# The gap between likelihood and Q in a Baum–Welch step

A current jumps between a low level $m_0$ and a high level $m_1$, hidden by Gaussian noise of standard deviation $\sigma$. The jump probabilities per sample are $a$ (up) and $b$ (down). For nine illustrative current values, one Baum–Welch round changes the parameters as follows:

| | $m_0$ (nA) | $m_1$ (nA) | $\sigma$ (nA) | $a$ | $b$ |
|---|---:|---:|---:|---:|---:|
| old, $\theta$ | 1000.00 | 1010.00 | 8.00 | 0.100 | 0.200 |
| updated | 1003.16 | 1008.11 | 7.61 | 0.227 | 0.198 |

Let $W_\theta(S)$ be the probability of a state path $S$, given the data and parameters $\theta$. Let $Q$ be the logarithm of the joint density of path and data at trial parameters $\theta'$, averaged over the old path probabilities $W_\theta$. The likelihood $L$ then obeys

$$
\Delta\ln L=\Delta Q+D,\qquad
D=\sum_S W_\theta(S)\ln\frac{W_\theta(S)}{W_{\theta'}(S)}\ge 0,
$$

where $\Delta$ denotes a change from the old parameters. The grey gap between the curves is $D$. Panels (a) and (b) vary one parameter each; panel (c) follows the straight line through the old and updated parameter sets, and beyond.

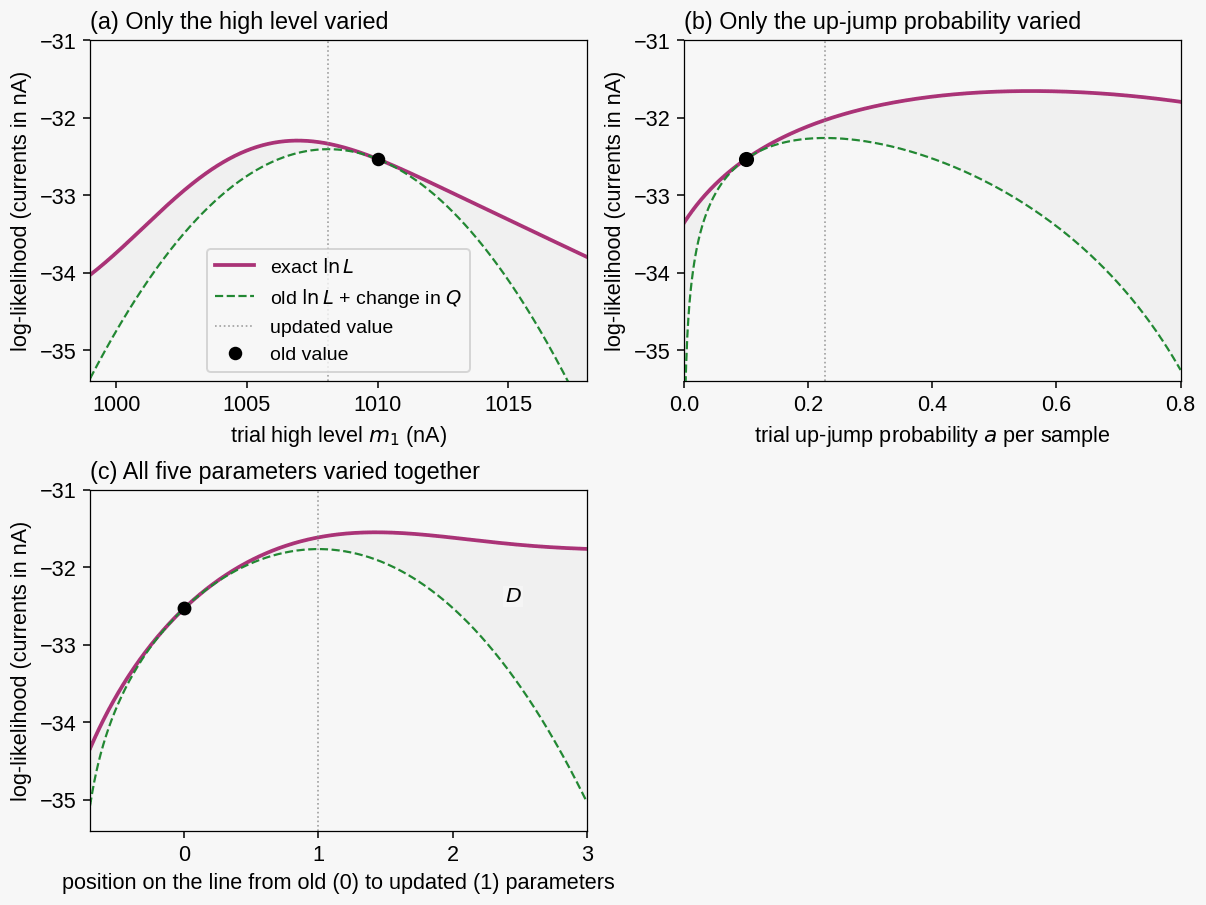

## Exercise

Use panel (c), and call the position on its horizontal axis $z$.

1. Find the position at which the model has only one current level. Compare the exact log-likelihood there with its value at the updated parameters. What does this say about the evidence for a second level?
2. At the position found in part 1, split the gain in $\ln L$ since the old parameters into $\Delta Q$ and $D$. What has happened to the path probabilities?
3. Go on to the right edge of the panel. Compare the separation of the levels there with that at $z=1$, and explain why the two curves behave so differently between the single-level position and the edge.

## Solution

**1. One level or two.** The separation is 10.00 nA at $z=0$ and 4.95 nA at $z=1$. Since it changes linearly,

$$
m_1-m_0=10.00-5.05\,z\ \text{nA},
$$

which vanishes at $z=10.00/5.05=1.98$.

Follow the magenta curve from the dotted line to this position. It rises over a low crest and comes back to the same height, within reading accuracy. A single Gaussian level therefore explains these nine currents as well as the updated two-level model does. The gain made by the round is no evidence for a second level.

Even the crest between the two positions is only about 0.1 higher. This comparison concerns one line through a five-parameter space; a two-level fit elsewhere could do better.

**2. Where the gain comes from.** At $z=1.98$ the green dashed curve has returned almost to the height of the black dot, so $\Delta Q\approx0$. The magenta curve lies about 0.9 above the dot. Hence

$$
D=\Delta\ln L-\Delta Q\approx0.9-0=0.9 .
$$

Practically the whole gain is $D$.

With equal levels and a common $\sigma$, a current value has the same density in either state. The data can no longer favour one path over another, and $W_{\theta'}$ is simply the probability of a path in the Markov chain, before any current is seen. The chain's jump probabilities here are

$$
a=0.100+1.98\times0.127=0.351,\qquad
b=0.200-1.98\times0.002=0.196 .
$$

So $D$ compares what the old model inferred about the path with what this chain assumes without data. Averaged geometrically over the old path probabilities, the ratio $W_\theta/W_{\theta'}$ is $e^{0.9}\approx2.5$. The description of the currents has improved while the information they give about the path has vanished.

**3. Beyond the single level.** At $z=3$,

$$
m_1-m_0=10.00-15.15=-5.15\ \text{nA}.
$$

The levels are slightly farther apart than at $z=1$, but the names are reversed: state 1 now has the lower current.

Between the single-level position and the edge, the magenta curve falls by less than 0.2, whereas the dashed curve drops by about 2.5. The likelihood sums over all paths, so it has no stake in which level is called 1. If the levels are exchanged together with $a$ and $b$, it does not change at all. The edge is not an exact mirror image of the updated point, since $a$ and $b$ have not been exchanged, but two levels about 5 nA apart are again available to describe the data.

$Q$, in contrast, keeps the old path probabilities. Samples that the old model assigned mainly to the high state are now charged for their distance from the lower level. The changed jump probabilities and $\sigma$ also enter; the dashed curve shows only the total.

At the edge the exact curve is about 0.8 above the dot and the dashed curve about 2.5 below it:

$$
D\approx0.8-(-2.5)=3.3 .
$$

This gives the ascent proof its picture. Because $D$ cannot be negative, the dashed curve is a floor under $\ln L$: wherever it lies above the dot, improvement is certain. Where it lies below, $\ln L$ may still have risen, as it has here. The height of the exact curve above its floor measures how far the beliefs about labelled paths have moved, even when the fit to the currents has hardly changed.